\section*{The Yafet--Keyes--Adams function, line by line}

\subsection*{Problem 1. Beside the Hamiltonian: what is $\gamma$, and where does binding start?}

An electron of charge $-e$ moves in an isotropic parabolic band of mass $m^*$. A fixed charge $+e$ at the origin attracts it through a medium of constant relative permittivity $\varepsilon$, and a uniform magnetic field $B\ge0$ points along $z$. The spin has a fixed orientation and the same Zeeman energy in bound and free states, so this energy is dropped. Starting from SI units, reduce the Hamiltonian to a form with one parameter and define the binding energy.

\paragraph{Solution.} Take $\mathbf A=\frac12\mathbf B\times\mathbf r$ and write $\rho^2=x^2+y^2$ and $\omega_c=eB/m^*$. Expanding $(\mathbf p+e\mathbf A)^2/2m^*$ gives $p^2/2m^*+\omega_cL_z/2+m^*\omega_c^2\rho^2/8$. Choose the units of length, energy and field as
\begin{equation}
a^*=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{m^*e^2},\qquad
\mathrm{Ry}^*=\frac{\hbar^2}{2m^*a^{*2}},\qquad
B^*=\frac{\hbar}{ea^{*2}}.
\label{units}
\end{equation}
The Coulomb energy becomes $-2/r$, and with the azimuth $\varphi$ the Hamiltonian is
\begin{equation}
H=-\nabla^2-i\gamma\frac{\partial}{\partial\varphi}+\frac{\gamma^2\rho^2}{4}-\frac2r,
\qquad \gamma=\frac{\hbar\omega_c}{2\,\mathrm{Ry}^*}=\frac{B}{B^*}.
\label{ham}
\end{equation}
Without the Coulomb term the spectrum consists of the Landau bands $(2j+1)\gamma+k_z^2$, with $j=0,1,\dots$ The lowest band starts at $\gamma$ and contains the transverse function $\exp(-\gamma\rho^2/4)$. The Coulomb term vanishes at infinity and, by Weyl's theorem, leaves the start of the continuum at $\gamma$. The binding energy of a state of energy $E$ is therefore
\begin{equation}
W=\gamma-E.
\end{equation}
By the variational principle a normalised trial function gives an energy at or above the ground-state energy. Its $W$ is thus a lower bound on the true binding energy $W_0$ of \eqref{ham}.

\subsection*{Problem 2. Beside the trial function: why the factors of four?}

For positive widths $a$ and $b$ the Yafet--Keyes--Adams function is
\begin{equation}
\psi=\frac{1}{(2\pi)^{3/4}\,a\sqrt b}\exp\left(-\frac{\rho^2}{4a^2}-\frac{z^2}{4b^2}\right).
\label{trial}
\end{equation}
Find the meaning of $a$ and $b$, and the expectation value of the first three terms of \eqref{ham}.

\paragraph{Solution.} The density $\psi^2$ is a product of three normalised Gaussians. The factors of four make their variances $\langle x^2\rangle=\langle y^2\rangle=a^2$ and $\langle z^2\rangle=b^2$. Since $\partial_x\psi=-x\psi/2a^2$, the kinetic energy along $x$ is $\langle x^2\rangle/4a^4=1/4a^2$, and the three directions together give
\begin{equation}
E_{\mathrm{kin}}=\frac1{2a^2}+\frac1{4b^2}.
\end{equation}
The term linear in $\gamma$ gives zero because $\psi$ does not depend on $\varphi$. With $\langle\rho^2\rangle=2a^2$ the diamagnetic term gives $\gamma^2a^2/2$. The two transverse contributions combine into a square:
\begin{equation}
\frac1{2a^2}+\frac{\gamma^2a^2}{2}=\gamma+\frac{(1-\gamma a^2)^2}{2a^2}.
\label{square}
\end{equation}
For $\gamma>0$ their minimum is the threshold $\gamma$, reached at $a^2=1/\gamma$, where the transverse factor of $\psi$ is the Landau function of Problem 1. The last term of \eqref{square} is the price of any other transverse width.

\subsection*{Problem 3. Beside the Coulomb term: where does the artanh come from?}

Evaluate $\langle2/r\rangle$ for the function \eqref{trial} without presupposing which width is larger, and assemble the energy.

\paragraph{Solution.} The representation
\begin{equation}
\frac1r=\frac2{\sqrt\pi}\int_0^\infty\exp\left[-t^2(x^2+y^2+z^2)\right]dt
\end{equation}
makes the average factorise. The integrand is positive, so the order of the integrations may be exchanged. A Gaussian of variance $a^2$ has $\langle\exp(-t^2x^2)\rangle=(1+2a^2t^2)^{-1/2}$, and hence
\begin{equation}
\left\langle\frac2r\right\rangle=\frac4{\sqrt\pi}\int_0^\infty\frac{dt}{(1+2a^2t^2)\sqrt{1+2b^2t^2}}.
\label{tint}
\end{equation}
Substitute $s=\sqrt2\,bt/\sqrt{1+2b^2t^2}$, which runs from 0 to 1, and define
\begin{equation}
q=\frac ab,\qquad \eta^2=1-q^2,\qquad w=1-\eta^2s^2,\qquad C=2\sqrt{\frac2\pi}.
\end{equation}
Then $1+2b^2t^2=1/(1-s^2)$, $1+2a^2t^2=w/(1-s^2)$ and $dt=ds/[\sqrt2\,b\,(1-s^2)^{3/2}]$. All powers of $1-s^2$ cancel, leaving
\begin{equation}
\left\langle\frac2r\right\rangle=\frac{C\,F(q)}{b},\qquad F(q)=\int_0^1\frac{ds}{w}.
\label{coul}
\end{equation}
This holds for every $q>0$. For a sphere $F(1)=1$. For a flattened cloud, $q>1$, the integral is $\arctan\sqrt{q^2-1}/\sqrt{q^2-1}$. For a cloud elongated along the field, $q<1$, it is
\begin{equation}
F=\frac{\operatorname{artanh}\eta}{\eta}=\frac1\eta\ln\frac{1+\eta}{q},
\label{F}
\end{equation}
where the second form uses $(1-\eta)(1+\eta)=q^2$. Since $b\eta=\sqrt{b^2-a^2}$, the energy for $b>a$, in units of $\mathrm{Ry}^*$, is
\begin{equation}
E=\frac1{2a^2}+\frac1{4b^2}+\frac{\gamma^2a^2}{2}
-2\sqrt{\frac2\pi}\,\frac{\operatorname{artanh}\sqrt{1-a^2/b^2}}{\sqrt{b^2-a^2}}.
\label{energy}
\end{equation}

\subsection*{Problem 4. Beside the word ``minimise'': two equations, one parameter}

Solve $\partial E/\partial a=\partial E/\partial b=0$ by expressing $a$, $b$, $\gamma$ and $W$ as functions of the shape $q$.

\paragraph{Solution.} Introduce two more integrals,
\begin{equation}
D=\int_0^1\frac{s^2\,ds}{w},\qquad
G=-q\frac{dF}{dq}=2q^2\int_0^1\frac{s^2\,ds}{w^2}.
\label{DG}
\end{equation}
Divide $w+\eta^2s^2=1$ by $w$ and integrate to get a first relation. For a second, integrate $d(s^3/w)/ds=s^2/w+2s^2/w^2$ from 0 to 1 and use $w=q^2$ at the upper end. The two relations and their difference are
\begin{equation}
F=1+\eta^2D,\qquad G=1-q^2D,\qquad F-G=D.
\label{rel}
\end{equation}
Thus $D=(F-1)/\eta^2$ and $G$ both follow from \eqref{F} when $q<1$. Because $a\,\partial F/\partial a=-G$ and $b\,\partial F/\partial b=G$, the conditions for a stationary point read
\begin{equation}
a\frac{\partial E}{\partial a}=-\frac1{a^2}+\gamma^2a^2+\frac{CG}{b}=0,\qquad
b\frac{\partial E}{\partial b}=-\frac1{2b^2}+\frac{CD}{b}=0.
\end{equation}
The second condition does not contain $\gamma$ and fixes $b$ for a given shape. Multiplied by $a^2$, the first becomes $\gamma^2a^4=1-CGq^2b$. Together they give
\begin{equation}
b=\frac1{2CD},\qquad a=qb,\qquad \gamma=\frac{\sqrt{1-P}}{a^2},\qquad P=\frac{q^2G}{2D}.
\label{param}
\end{equation}
At this point the Coulomb attraction is $CF/b=2C^2FD$ and the longitudinal kinetic energy is $1/4b^2=C^2D^2$. With \eqref{square} and $C^2=8/\pi$,
\begin{equation}
W=\frac8\pi\,D\,(2F-D)-\frac{\left(1-\sqrt{1-P}\right)^2}{2a^2}.
\label{bind}
\end{equation}
Equations \eqref{param} and \eqref{bind} are a parametric form of the curve $W(\gamma)$. A prescribed field requires the solution of one equation, $\gamma(q)=\gamma$.

\subsection*{Problem 5. Beside the square roots: why is $b$ larger than $a$?}

Show that for each $\gamma\ge0$ the energy has a single stationary point, that this point is the minimum, and that $b>a$ there when $\gamma>0$.

\paragraph{Solution.} First, a minimum exists. Rescaling the hydrogen ground state gives the operator inequality $-\frac12\nabla^2-2/r\ge-2$. Hence $E\ge\frac12E_{\mathrm{kin}}-2$, which diverges when either width tends to zero. If one width grows without bound while the other stays away from zero, the integral \eqref{tint} tends to zero, and by \eqref{square} the lower limit of $E$ is at least $\gamma$.

Values below $\gamma$ do occur. For $\gamma>0$ take $a^2=1/\gamma$ and $b>a$. Then $F>1$ and $E-\gamma<1/4b^2-C/b$, which is negative for large $b$. For $\gamma=0$ take $a=b$ large. The minimum is therefore attained at finite positive widths and satisfies \eqref{param}.

Second, the solution of \eqref{param} is unique. By \eqref{DG},
\begin{equation}
P=\frac1D\int_0^1s^2\left(\frac{q^2}{w}\right)^2ds,\qquad
\frac{q^2}{w}=\frac{1}{s^2+(1-s^2)/q^2}.
\end{equation}
As $q$ increases, $q^2/w$ increases, while $D$ decreases because $w$ increases. So $P$ is strictly increasing, and $P=1$ at $q=1$, where $w=1$. The condition $\gamma^2a^4=1-P$ then excludes $q>1$, gives $q=1$ at zero field and demands $q<1$ for $\gamma>0$. The square roots in \eqref{energy} are real at the minimum.

Both $b=1/2CD$ and $a=qb$ increase with $q$, and $a$ tends to zero with $q$. Consequently $\gamma=\sqrt{1-P}/a^2$ falls strictly from infinity to zero as $q$ goes from 0 to 1, and each field has one shape. A rising field reduces both widths. Although the magnetic terms of \eqref{ham} do not contain $z$, the narrower cloud has a larger $D$ and so a smaller $b$.

\subsection*{Problem 6. Beside the number $8/3\pi$: zero field and the first departure from it}

Find $W$ at $\gamma=0$, prove that it increases with the field, and expand it to second order.

\paragraph{Solution.} At $q=1$ we have $F=1$ and $D=1/3$. The energy of a spherical Gaussian is $3/4a^2-C/a$, and \eqref{param} gives
\begin{equation}
a=b=\bar a=\frac3{2C}=\frac34\sqrt{\frac\pi2},\qquad
W(0)=\frac{C^2}{3}=\frac8{3\pi}.
\end{equation}
The value $W(0)=0.849$ lies below the hydrogen value $W_0=1$, as the bound of Problem 1 requires.

Along the minimum the changes of $a$ and $b$ do not contribute to $dE/d\gamma$, because $E$ is stationary in both. What remains is the explicit derivative $\gamma a^2$, so
\begin{equation}
\frac{dW}{d\gamma}=1-\gamma a^2=1-\sqrt{1-P}>0.
\label{slope}
\end{equation}
The binding increases at every field. As $\gamma$ tends to zero, $a^2$ tends to $\bar a^2=9\pi/32$, and integration of \eqref{slope} gives
\begin{equation}
W=\frac8{3\pi}+\gamma-\frac{9\pi}{64}\gamma^2+o(\gamma^2).
\end{equation}
The linear gain comes from the rise of the threshold; the level itself rises in second order. At larger fields \eqref{param} and \eqref{bind} give the following values.

\begin{center}
\begin{tabular}{cccccc}
$\gamma$ & $q$ & $a$ & $b$ & $\gamma a^2$ & $W$\\
\hline
$1$ & $0.889$ & $0.728$ & $0.818$ & $0.529$ & $1.52$\\
$10$ & $0.576$ & $0.297$ & $0.516$ & $0.884$ & $3.33$\\
$100$ & $0.319$ & $0.0989$ & $0.310$ & $0.977$ & $7.20$\\
$1000$ & $0.160$ & $0.0316$ & $0.197$ & $0.996$ & $14.2$
\end{tabular}
\end{center}

\subsection*{Problem 7. Beside the high-field law: the logarithm of what?}

Find the behaviour of $W$ for $\gamma\to\infty$, including the first correction inside the logarithm.

\paragraph{Solution.} By Problem 5 this is the limit $q\to0$. Put $\Lambda=\ln(2/q)$. Equations \eqref{F} and \eqref{rel} give
\begin{equation}
F=\Lambda+O(q^2\Lambda),\qquad D=\Lambda-1+O(q^2\Lambda),\qquad P=O(q^2/\Lambda).
\end{equation}
Hence $\gamma a^2\to1$: the transverse factor becomes the Landau function. Since $1/a^2=4C^2D^2/q^2$, the last term of \eqref{bind} is $O(q^2)$. In the first term $D(2F-D)$ becomes $(\Lambda-1)(\Lambda+1)$. Taking also the logarithm of $\gamma$ in \eqref{param}, we obtain the pair
\begin{equation}
\begin{aligned}
W&=\frac8\pi(\Lambda^2-1)+O(q^2\Lambda^2),\\
\ln\gamma&=2\Lambda+2\ln(\Lambda-1)+\ln\frac8\pi+O(q^2).
\end{aligned}
\label{pair}
\end{equation}
The logarithm that controls the binding is that of the aspect ratio, $\Lambda=\ln(2b/a)$. The second line shows that $2\Lambda/\ln\gamma\to1$. Inserting this in $\ln(\Lambda-1)$ gives $2\Lambda=\ln\gamma-2\ln\ln\gamma+\ln(\pi/2)+o(1)$, and therefore
\begin{equation}
W=\frac2\pi\left[\ln\gamma-2\ln\ln\gamma+\ln\frac\pi2+o(1)\right]^2,\qquad
\lim_{\gamma\to\infty}\frac{W}{\ln^2\gamma}=\frac2\pi.
\label{lead}
\end{equation}
The double logarithm arises because $b$ shrinks as $1/\ln\gamma$, which makes the aspect ratio grow more slowly than $\sqrt\gamma$.

At $\gamma=1000$ the full minimum is $W=14.2$, the pair \eqref{pair} without its remainders gives $14.0$, and $(2/\pi)\ln^2\gamma$ gives $30.4$. At $\gamma=10^{10}$ the three numbers are $202$, $202$ and $338$. At both fields the leading term exceeds the minimised binding by more than half of the latter.

The binding energy $W$ is plotted against $\gamma$, on a logarithmic field axis, for the full minimum \eqref{bind}, the pair \eqref{pair} without its remainders and the leading term $(2/\pi)\ln^2\gamma$. The pair lies slightly below the full minimum and merges with it as the field rises. The leading term crosses the full curve near $\gamma=10$ and then runs far above it, so the limit \eqref{lead} is a poor estimate of the binding at these fields.

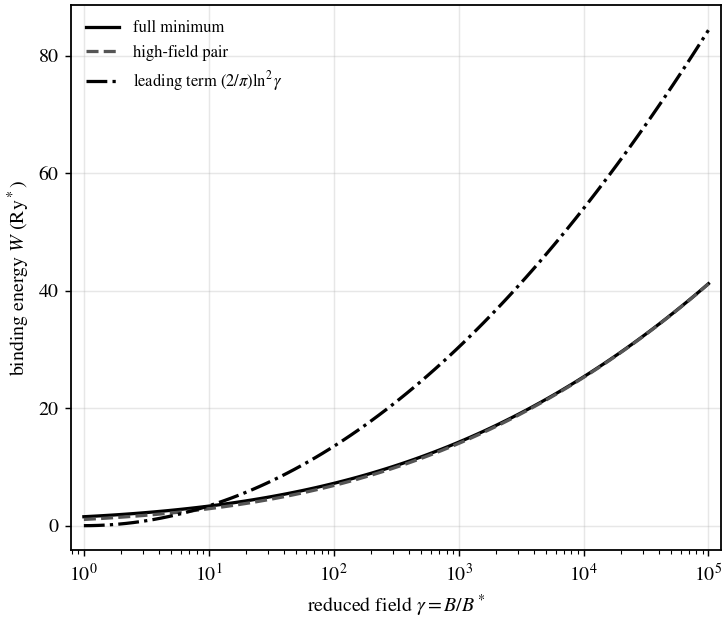

\subsection*{Problem 8. Beside the coefficient $2/\pi$: what does the Gaussian miss?}

Keep the Landau function across the field and allow another profile along it:
\begin{equation}
\psi=\sqrt{\frac{\gamma}{2\pi}}\,\exp\left(-\frac{\gamma\rho^2}{4}\right)\sqrt\kappa\,f(\kappa z).
\end{equation}
Here $f$ is real, normalised, continuous and bounded, with $f(0)\ne0$, a bounded piecewise continuous derivative, and finite $K=\int f'(u)^2du$. Find the coefficient of $\ln^2\gamma$ for a fixed profile $f$, and the best profile.

\paragraph{Solution.} The transverse energy equals $\gamma$, so $W=\kappa\int U(z)f(\kappa z)^2dz-\kappa^2K$, where $U$ is the transverse average of $2/r$. Changing the variable from $\rho$ to $r$ gives
\begin{equation}
U(z)=\int_0^\infty\frac{2\gamma\rho\,\exp(-\gamma\rho^2/2)}{\sqrt{\rho^2+z^2}}\,d\rho
=\sqrt{2\pi\gamma}\,\exp\left(\frac{\gamma z^2}{2}\right)\operatorname{erfc}\left(|z|\sqrt{\frac\gamma2}\right).
\end{equation}
The integral is largest at $z=0$, so $U\le\sqrt{2\pi\gamma}$. From $0\le1/|z|-1/r\le\rho^2/2|z|^3$ and $\langle\rho^2\rangle=2/\gamma$ follows $0\le2/|z|-U\le2/\gamma|z|^3$.

For $\kappa<\sqrt\gamma$, split the Coulomb term at $|z|=1/\sqrt\gamma$ and $|z|=1/\kappa$. The inner part is $O(\kappa)$ by the first bound. The outer part is $O(\kappa)$ because $U\le2\kappa$ there. In the middle part, replacing $U$ by $2/|z|$ and $f(\kappa z)$ by $f(0)$ changes the result by $O(\kappa)$, and what is left is $4\kappa f(0)^2\ln(\sqrt\gamma/\kappa)$. Thus
\begin{equation}
W=2\kappa f(0)^2\ln\frac{\gamma}{\kappa^2}-\kappa^2K+O(\kappa).
\end{equation}
With $\kappa=\lambda\ln\gamma$ and fixed $\lambda$, the ratio $W/\ln^2\gamma$ tends to $2\lambda f(0)^2-\lambda^2K$. This is largest at $\lambda=f(0)^2/K$, where
\begin{equation}
\lim_{\gamma\to\infty}\frac{W}{\ln^2\gamma}=\frac{f(0)^4}{K}.
\end{equation}
The Gaussian $f=(2\pi)^{-1/4}\exp(-u^2/4)$ has $f(0)^4=1/2\pi$ and $K=1/4$, which reproduces the $2/\pi$ of \eqref{lead}. For a general profile, integrate $(f^2)'$ over each half-line, average the two results and apply the Cauchy--Schwarz inequality:
\begin{equation}
f(0)^2\le\int_{-\infty}^\infty|ff'|\,du\le\sqrt K.
\end{equation}
The coefficient is thus at most 1, and $f=\exp(-|u|)$, with $f(0)=K=1$, attains this value. The theorem of Avron, Herbst and Simon states that the ground state of \eqref{ham} has $W_0/\ln^2\gamma\to1$ as $\gamma\to\infty$. Hence $W/W_0\to2/\pi$ for the Yafet--Keyes--Adams function, and replacing its smooth longitudinal Gaussian by the cusped exponential recovers the whole leading term.

\subsection*{Problem 9. Beside the words ``magnetic freeze-out'': when do the donors separate?}

Represent $n$-type HgCdTe by a model semiconductor that obeys the premises of Problem 1, with the assumed parameters $m^*=0.006\,m_e$, $\varepsilon=18$ and donor density $N=10^{14}\,\mathrm{cm^{-3}}$. All numbers below belong to this model. As a further premise, count the donors as isolated when the volume of the cloud, measured by $a^2b$, satisfies
\begin{equation}
Na^{*3}\,\frac{a^2b}{\bar a^3}<\delta^3,
\label{overlap}
\end{equation}
with the assumed threshold $\delta=0.25$. At zero field this is a criterion of the Mott form, $N^{1/3}a^*<\delta$. Find the field above which it is met.

\paragraph{Solution.} Equation \eqref{units} gives $a^*=159$ nm, $\mathrm{Ry}^*=0.252$ meV and $B^*=0.0261$ T. Then $N^{1/3}a^*=0.737$, which exceeds $\delta$, so the donors are not isolated at zero field. By \eqref{param}, $b/\bar a=1/3D$, and the boundary of \eqref{overlap} lies at
\begin{equation}
\frac{q^2}{27D^3}=\frac{\delta^3}{Na^{*3}}=0.0391.
\end{equation}
The left side increases strictly from 0 to 1 as $q$ goes from 0 to 1, so there is one root, $q=0.537$. Equation \eqref{param} converts it to $\gamma=13.5$, that is, to the field
\begin{equation}
B_c=0.352\ \mathrm{T}.
\end{equation}
The widths there are $aa^*=41.2$ nm and $ba^*=76.6$ nm, against $\bar aa^*=149$ nm at zero field. The variational binding energy $W\,\mathrm{Ry}^*$ of a single donor, a lower bound on the true one, has risen from $0.214$ meV to $0.931$ meV. Both widths keep shrinking with the field, so \eqref{overlap} holds for all $B>B_c$.

\subsection*{Problem 10. Beside the carrier density: how many electrons stay free?}

For $B>B_c$ let each donor of the model hold at most one electron, in a single orbital of binding energy $W\,\mathrm{Ry}^*$. There are no acceptors or holes, and all electrons have the same spin orientation. The free electrons occupy the lowest Landau band with Boltzmann statistics. Find their density $n$ at $T=2$ K for $B=0.5$, $1$ and $2$ T, and the condition under which a rising field lowers it.

\paragraph{Solution.} Measure the chemical potential $\mu$ from the bottom of the lowest Landau band. This band has $eB/2\pi\hbar$ transverse states per unit area. Integrating the Boltzmann factor $\exp[(\mu-\hbar^2k_z^2/2m^*)/k_BT]$ with the measure $dk_z/2\pi$ gives
\begin{equation}
n=N_c\exp\frac{\mu}{k_BT},\qquad N_c=\frac{eB}{2\pi\hbar}\sqrt{\frac{m^*k_BT}{2\pi\hbar^2}}.
\end{equation}
Neutrality makes the density of empty donors equal to $n$. The ratio of filled to empty donors is then $(N-n)/n=\exp[(\mu+W\,\mathrm{Ry}^*)/k_BT]$. Eliminating $\mu$ and taking the positive root of the resulting quadratic, we find
\begin{equation}
\frac{n^2}{N-n}=Q=N_c\exp\left(-\frac{W\,\mathrm{Ry}^*}{k_BT}\right),\qquad
\frac nN=\frac{2}{1+\sqrt{1+4N/Q}}.
\label{mass}
\end{equation}
The density $n$ increases with $Q$, and the field acts on $Q$ in two opposite ways: it adds band states in proportion to $B$, and it deepens the level. By \eqref{slope},
\begin{equation}
\frac{d\ln Q}{d\ln B}=1-\frac{T_f}{T},\qquad k_BT_f=\gamma\,(1-\gamma a^2)\,\mathrm{Ry}^*.
\end{equation}
A rising field therefore removes electrons from the band when $T<T_f$. The three fields all exceed $B_c$, and \eqref{param}, \eqref{bind} and \eqref{mass} give these values.

\begin{center}
\begin{tabular}{cccccc}
$B$ (T) & $\gamma$ & $W\,\mathrm{Ry}^*$ (meV) & $T_f$ (K) & $N_c/N$ & $n/N$ (\%)\\
\hline
$0.5$ & $19.1$ & $1.05$ & $4.17$ & $1.78$ & $6.13$\\
$1$ & $38.3$ & $1.33$ & $5.13$ & $3.55$ & $3.93$\\
$2$ & $76.6$ & $1.67$ & $6.22$ & $7.11$ & $2.10$
\end{tabular}
\end{center}

The largest Boltzmann occupation of a band state is $n/N_c$, which is $0.0345$ at the lowest field and smaller at the other two. The next Landau band lies higher by $\hbar\omega_c$, which is $56.0\,k_BT$ at the lowest field and grows in proportion to $B$. In each row $T<T_f$, and the free density falls by a factor of $2.92$ from the first row to the last.

Finally, $W\le W_0$, and $n$ in \eqref{mass} decreases as the binding energy increases. Each tabulated density is thus an upper bound on the density that the same one-orbital model has with the true binding energy of \eqref{ham}. At $2$ T and $2$ K, at least $97.9$\,\% of the electrons of the model are frozen out on the donors.